Force loss and resistance drift of one adhesive-clamped bump

1. Premises and signs

I want the rate at which the constriction resistance of a polymer-core bump rises while the epoxy that clamps it relaxes. I keep one bump, the share of adhesive that belongs to it, and two rigid parallel pads. No external load acts, the temperature is uniform and constant, and inertia is left out. The adhesive pulls the pads together and the bump holds them apart, so the balance of either pad makes the tension in the adhesive equal to the compression in the bump. I call this common force F and count it positive.

The adhesive is a Maxwell element: a spring of stiffness Ka in series with a dashpot of coefficient η = Ka τ. Thus τ is the time constant with which its force would decay if its length were held fixed. Two coordinates describe the joint. The first, x, is the pad separation measured from the stress-free length that the adhesive has at t = 0. The second, u, is the extension of the dashpot, with u(0) = 0. Then

F = Ka (x − u),   η du/dt = F.   (1)

The bump is elastic, and I write w(F) for its compression. Its free height exceeds the initial stress-free length of the adhesive by the misfit D. Shrinkage and thermal expansion are lumped into D, which is established at t = 0 and constant afterwards:

x + w(F) = D.   (2)

2. The bump and its linearisation

I model the bump as a polymer core, a linear spring of stiffness Kc, carrying a metal cap whose surface has radius of curvature b. The cap touches a flat metal pad in a circle of radius a. The contact is elastic, frictionless and without adhesion, and a is small compared with b and with the thickness and width of cap and pad. Under these conditions Hertz's relations give the force and the approach h as

F = 4E* a³/(3b),   h = a²/b.   (3)

Here 1/E* is the sum of (1 − ν²)/E over the two bodies, with E Young's modulus and ν Poisson's ratio. The tangent stiffness of the spot is KH = dF/dh = 2E* a = 3F/(2h), and the compression of the whole bump is w = F/Kc + h.

For the current I take a clean spot, diffusive transport and the same resistivity ρ on both sides. The Maxwell–Holm constriction resistance between two half-spaces is then R = ρ/(2a), and R stands for this part of the joint resistance throughout. With the subscript 0 marking values at t = 0, equation (3) gives

r ≡ R/R₀ = a₀/a = (F/F₀)^(−1/3).   (4)

To get a linear mechanical problem I replace w(F) by its tangent at F₀:

w = h₀/3 + F/Kb,   1/Kb = 1/Kc + 1/KH₀.   (5)

The offset follows from F₀/KH₀ = 2h₀/3. Being constant, it can be absorbed in the misfit, and I write Δ = D − h₀/3. Equation (2) becomes F = Kb (Δ − x).

3. The two-coordinate model in closed form

Equating the two expressions for the force, Ka (x − u) = Kb (Δ − x), fixes the gap in terms of the dashpot:

x = (Ka u + Kb Δ)/(Ka + Kb),   F = Ks (Δ − u),   (6)

where Ks = Ka Kb/(Ka + Kb). Adhesive and bump stand side by side between the pads, but they carry the same force and share one misfit, so their stiffnesses combine in series. The dashpot law is now a single linear equation, η du/dt = Ks (Δ − u). Its solution with u(0) = 0 is

u = Δ [1 − exp(−t/τe)],   F = F₀ exp(−t/τe),   (7)

with F₀ = Ks Δ and

τe = η/Ks = τ (1 + Ka/Kb).   (8)

Equation (6) shows why τe exceeds τ. When the dashpot lengthens by du, the bump springs back and opens the gap by the fraction Ka/(Ka + Kb) of du. The remaining fraction, Kb/(Ka + Kb), unloads the adhesive spring. The force therefore falls more slowly than at fixed length, by the factor in (8). The gap opens as

x(t) − x(0) = (F₀/Kb) [1 − exp(−t/τe)].   (9)

For a rigid bump, Kb → ∞, the gap stays put and τe → τ. For Ka → ∞ at fixed η, τe → η/Kb, the time of the bump spring discharging through the dashpot.

I check the time constant against the energy. The dashpot dissipates at the rate F²/η. Integrating this over all time with (7) gives F₀² τe/(2η) = Ks Δ²/2, which is the energy initially stored in the two linear springs.

Putting the force (7) into the Hertz relation (4) gives the drift:

R/R₀ = exp(s),   s = t/(3τe) = t/[3τ (1 + Ka/Kb)].   (10)

The factor 3 comes from a ∝ F^(1/3). Equation (10) rests on two separate premises: the mechanical stiffness is frozen at its initial value Kb, while the spot radius follows the current force.

4. The general statement

Now I let w(F) be any smooth increasing function, with tangent stiffness K(F) = 1/w′(F) and K(F₀) = Kb. Eliminating x between (1) and (2) gives

D = F/Ka + u + w(F).   (11)

I differentiate at fixed D and use du/dt = F/(Ka τ):

[1/Ka + 1/K(F)] dF/dt = −F/(Ka τ).

Hence, for any such elastic contact,

−d ln F/dt = 1/{τ [1 + Ka/K(F)]},   (12)

and, if the spot obeys (4),

d ln R/dt = 1/{3τ [1 + Ka/K(F)]}.   (13)

So the form τ (1 + Ka/K) holds at every instant, with the tangent stiffness at the current force. The two-coordinate model is the case of constant K, for which (12) and (13) integrate to (7) and (10). For any other contact it has the same initial logarithmic slopes as the full solution.

5. Keeping the Hertz compliance

For my bump I can integrate (13) without freezing anything. The spot stiffness is proportional to a, so KH = KH₀/r and

1/K = 1/Kc + r/KH₀.

I define λ as the share of the Hertz spot in the total initial compliance:

λ = (1/KH₀)/(1/Ka + 1/Kc + 1/KH₀) = Ks/KH₀.   (14)

At given Ka and Kb it lies in the range 0 < λ ≤ Ka/(Ka + Kb), the upper end belonging to a rigid core. With this definition 1 + Ka/K = (1 + Ka/Kb)(1 − λ + λr), and (13) becomes

ds/dr = (1 − λ + λr)/r.

Integration from r = 1 gives

s = (1 − λ) ln r + λ (r − 1).   (15)

To invert it I put q = λ/(1 − λ), so that ln r + qr = q + s/(1 − λ). Exponentiating and multiplying by q gives

r = W(q exp[q + s/(1 − λ)])/q,   (16)

where W is the principal branch of the Lambert function, defined by W(z) exp[W(z)] = z.

Three comparisons with the exponential follow from (15).

First, ln r ≤ r − 1, and s is a weighted mean of these two quantities. Therefore ln r ≤ s ≤ r − 1, or

1 + s ≤ r ≤ exp(s).   (17)

The exponential is an upper bound on the drift. The spot softens as it unloads, which lengthens the instantaneous time constant in (12).

Second, rearranging (15) gives the size of the gap between the two:

exp(s)/r = exp[λ (r − 1 − ln r)].   (18)

At fixed s, r is bounded by (17), so the right side tends to 1 as λ → 0. The exponential is thus the limit in which the compliance sits in the core and the adhesive, and the spot merely reports the force. For any λ the expansion at small s is

ln r = s − λs²/2 + O(s³).   (19)

Third, dividing (15) by r shows that s/r → λ as r grows. At fixed λ > 0 the late drift of the model is therefore asymptotically linear in time, r ~ s/λ. The limits λ → 0 and t → ∞ cannot be interchanged.

6. Numbers

I take a joint held at 125 °C. All its parameters are assumed round values for a model at that temperature, and the results belong to this model. For the epoxy I assume Ka = 40000 N/m and τ = 100 h. For the bump I assume Kc = 20000 N/m, b = 100 µm, E* = 50 GPa and ρ = 3 × 10⁻⁸ Ω m. The assumed initial force is F₀ = 0.001 N.

Equation (3) gives a₀ = 1.14 µm, so that a₀/b = 0.011, and h₀ = 13.1 nm. The initial constriction resistance is R₀ = 0.0131 Ω. The spot stiffness is KH₀ = 1.14 × 10⁵ N/m, and with the core in series Kb = 1.70 × 10⁴ N/m. By (11) the misfit that produces this force is D = 88.1 nm, which makes Δ = 83.7 nm.

The stiffness ratio is Ka/Kb = 2.35. The force of the linear model decays with τe = 335 h, and the gap opens towards a total of F₀/Kb = 58.7 nm. The Hertz share of the compliance is λ = 0.104. I call this bump A.

For comparison I construct a bump B with the same Kb, and hence the same τe, but with the largest possible λ. Its core is rigid and its cap is soft enough that KH₀ = Kb. From (3), KH₀³ = 6F₀ b E*², so at the same F₀ and b this requires E* = 2.87 GPa. It has λ = 0.701, and I keep the resistance law (4) for it.

The table lists the linear-model force (7), the exponential (10), the solution (16) for each bump, and the lower bound in (17).

t (h) ; F/F₀, linear ; exp(s) ; r, bump A ; r, bump B ; 1 + s
100 ; 0.742 ; 1.105 ; 1.104 ; 1.101 ; 1.100
300 ; 0.408 ; 1.348 ; 1.341 ; 1.311 ; 1.299
1000 ; 0.0505 ; 2.705 ; 2.539 ; 2.102 ; 1.995
2000 ; 0.00255 ; 7.318 ; 5.478 ; 3.326 ; 2.990

Both bumps lie between the bounds in every row, with A closer to the exponential. At 1000 h the exponential exceeds the full solution by 6.5 % for A and by 29 % for B.

As an end point I choose a doubling of R, at which the force has fallen to 1/8 of F₀. The exponential reaches it at 3τe ln 2 = 696 h. Equation (15) gives

t₂ = 3τe [ln 2 + λ (1 − ln 2)],   (20)

which is 729 h for A and 913 h for B. The correction to the doubling time is linear in λ, with relative size λ (1/ln 2 − 1).

Time t runs from 0 to 2000 h in the plot, which shows the solution (16) for bump A (λ = 0.104) and bump B (λ = 0.701) between the two bounds in (17), all at the same τe = 335 h. The four curves start with the same slope and then fan out. Bump A stays close to the exponential up to the doubling of R and falls clearly below it later, while bump B, whose compliance sits mostly in the spot, stays nearer the straight line 1 + s.

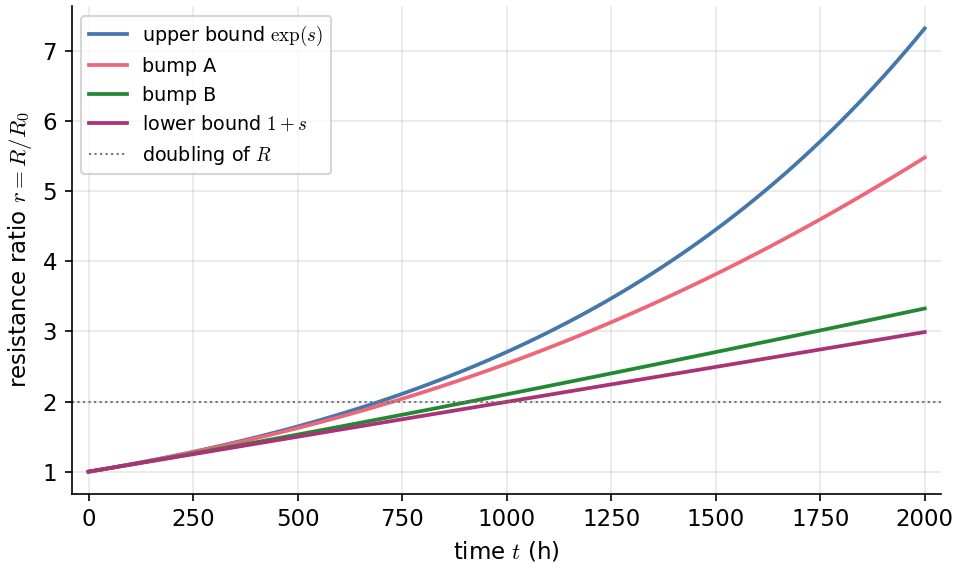

7. What the drift curve determines

Since (1 − λ)τe = τ (1 + Ka/Kc) and λτe = η/KH₀, I can write (15) in the original parameters:

t = 3τ (1 + Ka/Kc) ln r + 3 (η/KH₀)(r − 1).   (21)

This separates the core from the spot. If I halve Kc in bump A and keep F₀, the spot is unchanged, τe rises by η/Kc to 535 h, and the doubling time gains 3 (η/Kc) ln 2 = 416 h. The gain is the same in the exponential and in the full solution. Keeping the force requires an additional misfit F₀/Kc = 50 nm, with Kc the original core stiffness in all three expressions.

Read in the other direction, the curve r(t) depends on the parameters through the two combinations τe and λ. By (19), the initial slope of ln R against t is 1/(3τe) and its initial second derivative is −λ/(9τe²), so these two quantities fix the whole curve. They bound the relaxation time of the adhesive, τ ≤ (1 − λ)τe, with equality for a rigid core. To obtain τ itself I need Ka/Kc as well. Identifying the initial slope with 1/(3τ) would overestimate τ by the factor 1 + Ka/Kb, which is 3.35 for both model bumps.